# Two donor sites, one electron density: notes on compensated 4H-SiC

I treat donors on two inequivalent lattice sites, labelled $h$ and $k$, with densities $N_h$ and $N_k$. A donor on site $j$ has its level an energy $E_j>0$ below the conduction band edge $E_c$. The acceptor density is $N_a$, the Fermi level is $E_F$, and $k_B$ is Boltzmann's constant. All densities are uniform in space, and the crystal is in thermal equilibrium at temperature $T$.

## Problem 1: the band

**Task.** For a parabolic conduction band with density-of-states mass $m$ (all valleys included), express the electron density $n$ through $\lambda=e^{(E_F-E_c)/k_BT}$. Bound the error of Boltzmann statistics for $\lambda<1$.

**Solution.** With spin included, the density of states at energy $\varepsilon$ above the edge is

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.$$

I put $\varepsilon=xk_BT$ and multiply by the Fermi occupation:

$$n=N_c\,\frac{2}{\sqrt\pi}\int_0^\infty \sqrt{x}\,\frac{\lambda e^{-x}}{1+\lambda e^{-x}}\,dx,\qquad N_c=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The prefactor follows from $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt\pi/2$. For $x\ge0$,

$$1-\lambda\le\frac{1}{1+\lambda e^{-x}}\le1.$$

Inserting these bounds in the integral gives

$$N_c\lambda(1-\lambda)\le n\le N_c\lambda .$$

Boltzmann statistics, $n=N_c\lambda$, therefore overstates the density by at most the fraction $\lambda$ of $N_c\lambda$. I use $n=N_c\lambda$ from here on.

## Problem 2: one donor site

**Task.** Find the density $N_j^+$ of ionized donors on site $j$ as a function of $n$.

**Solution.** I let a donor bind at most one electron. The number $g_j$ is the ratio of the number of neutral states to the number of ionized states, with all neutral states at the energy $E_c-E_j$. Relative to the ionized donor, the neutral donor has the grand canonical weight

$$g_j\,e^{(E_F-E_c+E_j)/k_BT}=g_j\lambda e^{E_j/k_BT}=\frac{n}{n_j},\qquad n_j=\frac{N_c}{g_j}\,e^{-E_j/k_BT}.$$

The ionized fraction is $1/(1+n/n_j)$, so

$$N_j^+=\frac{N_jn_j}{n+n_j}.$$

At $n=n_j$ half of the donors on site $j$ are ionized. Each site thus enters through two densities, $N_j$ and $n_j$.

## Problem 3: the cubic

**Task.** Every acceptor carries one negative charge, and holes are left out of the charge balance. Write neutrality as a polynomial equation for $n$.

**Solution.** The negative charge density, in units of the elementary charge, is $n+N_a$. The positive one is the sum over both donor sites:

$$n+N_a=\frac{N_hn_h}{n+n_h}+\frac{N_kn_k}{n+n_k}.$$

I multiply by $(n+n_h)(n+n_k)$, which is positive for $n\ge0$:

$$\boxed{(n+N_a)(n+n_h)(n+n_k)=N_hn_h(n+n_k)+N_kn_k(n+n_h)}$$

Because the multiplier is positive, this step neither adds nor removes a root with $n\ge0$. Sorted by powers, the equation reads

$$n^3+(N_a+n_h+n_k)\,n^2+\big[n_hn_k+N_a(n_h+n_k)-N_hn_h-N_kn_k\big]n-(N_h+N_k-N_a)\,n_hn_k=0.$$

## Problem 4: which root?

**Task.** Show that the cubic has exactly one positive root if $N_a<N_h+N_k$, and none otherwise. Bracket that root and locate the other two for $n_h>n_k$.

**Solution.** I define the charge imbalance

$$F(n)=n+N_a-\frac{N_hn_h}{n+n_h}-\frac{N_kn_k}{n+n_k}.$$

For $n\ge0$ its slope is positive:

$$F'(n)=1+\frac{N_hn_h}{(n+n_h)^2}+\frac{N_kn_k}{(n+n_k)^2}>0.$$

At the origin $F(0)=N_a-N_h-N_k$. If $N_a\ge N_h+N_k$, then $F(0)\ge0$, and the rising function $F$ has no positive zero.

If $N_a<N_h+N_k$, then $F(0)<0$. At $n^*=N_h+N_k-N_a$ I find

$$F(n^*)=\frac{N_hn^*}{n^*+n_h}+\frac{N_kn^*}{n^*+n_k}>0.$$

Since $F$ is continuous and rising, there is exactly one positive root, and it obeys

$$0<n<N_h+N_k-N_a .$$

For the other roots I call the left side minus the right side of the boxed equation $P(n)$. Then

$$P(-n_h)=N_hn_h(n_h-n_k)>0,\qquad P(-n_k)=-N_kn_k(n_h-n_k)<0.$$

Since $P\to-\infty$ for $n\to-\infty$, one root lies below $-n_h$ and one between $-n_h$ and $-n_k$. With $N_a<N_h+N_k$ all three roots are real, and the physical density is the largest.

## Problem 5: the cold limit

**Task.** Let $E_h<E_k$ and $0<N_a<N_h+N_k$. Find the leading form of $n$ for $T\to0$.

**Solution.** In this limit $n_h\to0$ and $r=n_k/n_h\to0$. The scale of $n$ depends on whether the acceptors can take all electrons of the $h$ donors.

*Case $N_a<N_h$.* I set $n=n_hx$. Neutrality becomes

$$n_hx+N_a=\frac{N_h}{1+x}+\frac{N_kr}{x+r}\;\longrightarrow\;N_a=\frac{N_h}{1+x},$$

which gives

$$n\to n_h\,\frac{N_h-N_a}{N_a}.$$

*Case $N_a>N_h$.* I set $n=n_ky$. Neutrality becomes

$$n_ky+N_a=\frac{N_h}{1+ry}+\frac{N_k}{1+y}\;\longrightarrow\;N_a-N_h=\frac{N_k}{1+y},$$

which gives

$$n\to n_k\,\frac{N_h+N_k-N_a}{N_a-N_h}.$$

*Case $N_a=N_h$.* I set $n=z\sqrt{n_hn_k}$, combine $N_a$ with the $h$ term, and divide by $\sqrt r$:

$$n_hz+\frac{N_hz}{1+z\sqrt r}=\frac{N_k}{z+\sqrt r}\;\longrightarrow\;N_hz^2=N_k,$$

which gives

$$n\to\sqrt{n_hn_k\,N_k/N_h}.$$

The limits of the roots are justified by monotonicity. In each case the left side minus the right side rises with the scaled variable. At any fixed point below or above the limiting root it eventually has the sign of its limit, so the true root is squeezed onto the limiting one.

The energy in the leading exponential is thus $E_h$ for $N_a<N_h$, $E_k$ for $N_a>N_h$, and $(E_h+E_k)/2$ at equality.

## Problem 6: nitrogen-doped 4H-SiC at 80 K

**Task.** Nitrogen donors occupy the two sites with $N_h=$ 5 × 10¹⁵ $\mathrm{cm^{-3}}$ and $N_k=$ 5 × 10¹⁵ $\mathrm{cm^{-3}}$. Find $n$ at 80 K for $N_a=$ 10¹⁵, 5 × 10¹⁵ and 6 × 10¹⁵ $\mathrm{cm^{-3}}$.

**Solution.** The model parameters are an assumed density-of-states mass of 0.8 electron masses, assumed ionization energies $E_h=$ 60 meV and $E_k=$ 120 meV, and an assumed ratio $g_h=g_k=$ 2. The densities below are results of this model.

The formulas of Problems 1 and 2 give

- $N_c=$ 2.47 × 10¹⁸ $\mathrm{cm^{-3}}$,
- $n_h=$ 2.05 × 10¹⁴ $\mathrm{cm^{-3}}$,
- $n_k=$ 3.41 × 10¹⁰ $\mathrm{cm^{-3}}$.

All three acceptor densities are below $N_h+N_k$, so each cubic has one positive root. I solve for it and add the ionized fractions $n_j/(n+n_j)$, the Fermi level depth $E_c-E_F=k_BT\ln(N_c/n)$, and the cold-limit formula of Problem 5 evaluated at 80 K.

| $N_a$ ($\mathrm{cm^{-3}}$) | $n$ ($\mathrm{cm^{-3}}$) | $h$ ionized (%) | $k$ ionized (%) | $E_c-E_F$ (meV) | cold-limit formula ($\mathrm{cm^{-3}}$) |
|---|---|---|---|---|---|
| 10¹⁵ | 4.86 × 10¹⁴ | 29.7 | 0.00702 | 58.8 | 8.21 × 10¹⁴ |
| 5 × 10¹⁵ | 2.59 × 10¹² | 98.8 | 1.30 | 94.9 | 2.64 × 10¹² |
| 6 × 10¹⁵ | 1.36 × 10¹¹ | 99.9 | 20.1 | 115 | 1.36 × 10¹¹ |

From the first row to the last, the net donor density $N_h+N_k-N_a$ falls by a factor of 2.25, while $n$ falls by a factor of 3580. In the first row the acceptors leave electrons on the $h$ donors, and the Fermi level lies within $k_BT$ of the $h$ level. In the last row $N_a$ exceeds $N_h$, so the $k$ donors must supply the remaining compensating charge, and the Fermi level lies within $k_BT$ of the $k$ level.

The electron density $n$ falls far more than the net donor density $N_h+N_k-N_a$ as acceptors are added. Both are plotted against $N_a$ at 80 K, with $N_h=$ 5 × 10¹⁵ $\mathrm{cm^{-3}}$, $N_k=$ 5 × 10¹⁵ $\mathrm{cm^{-3}}$ and the model parameters above held fixed. On the logarithmic scale the drop in $n$ is steepest around $N_a=N_h$, while the net donor density passes this point smoothly.

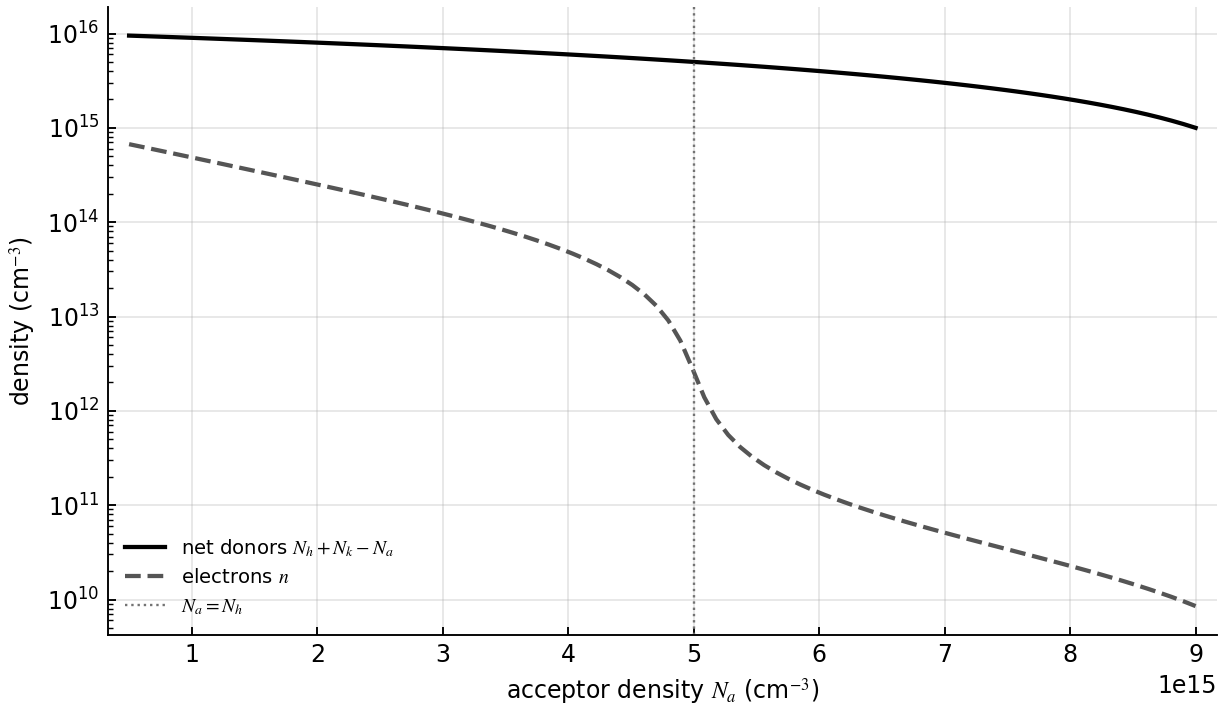

In the first row the cold-limit formula lies above the root. It drops $n$ beside $N_a$, although $n/N_a=$ 0.486. It also drops the ionized $k$ density, which is smaller than $n$ here. At the true root the simplified imbalance $N_a-N_hn_h/(n+n_h)$ is therefore negative, and its zero lies at a higher density.

Two premises remain to be checked. The largest $\lambda=n/N_c$ in the table is 1.96 × 10⁻⁴, which by Problem 1 bounds the relative error of the Boltzmann form.

For the holes I use the band gap $E_g=$ 3.26 eV (compiled value, Deguchi 2016) and an assumed valence-band effective density $N_v=$ 10¹⁸ $\mathrm{cm^{-3}}$. With Boltzmann statistics in both bands, $np=N_cN_ve^{-E_g/k_BT}$. In the last row, where $n$ is smallest, this gives $p/n=$ 5.7 × 10⁻¹⁹², so leaving $p$ out of the charge balance is consistent. The full ionization of the acceptors remains a premise of the model.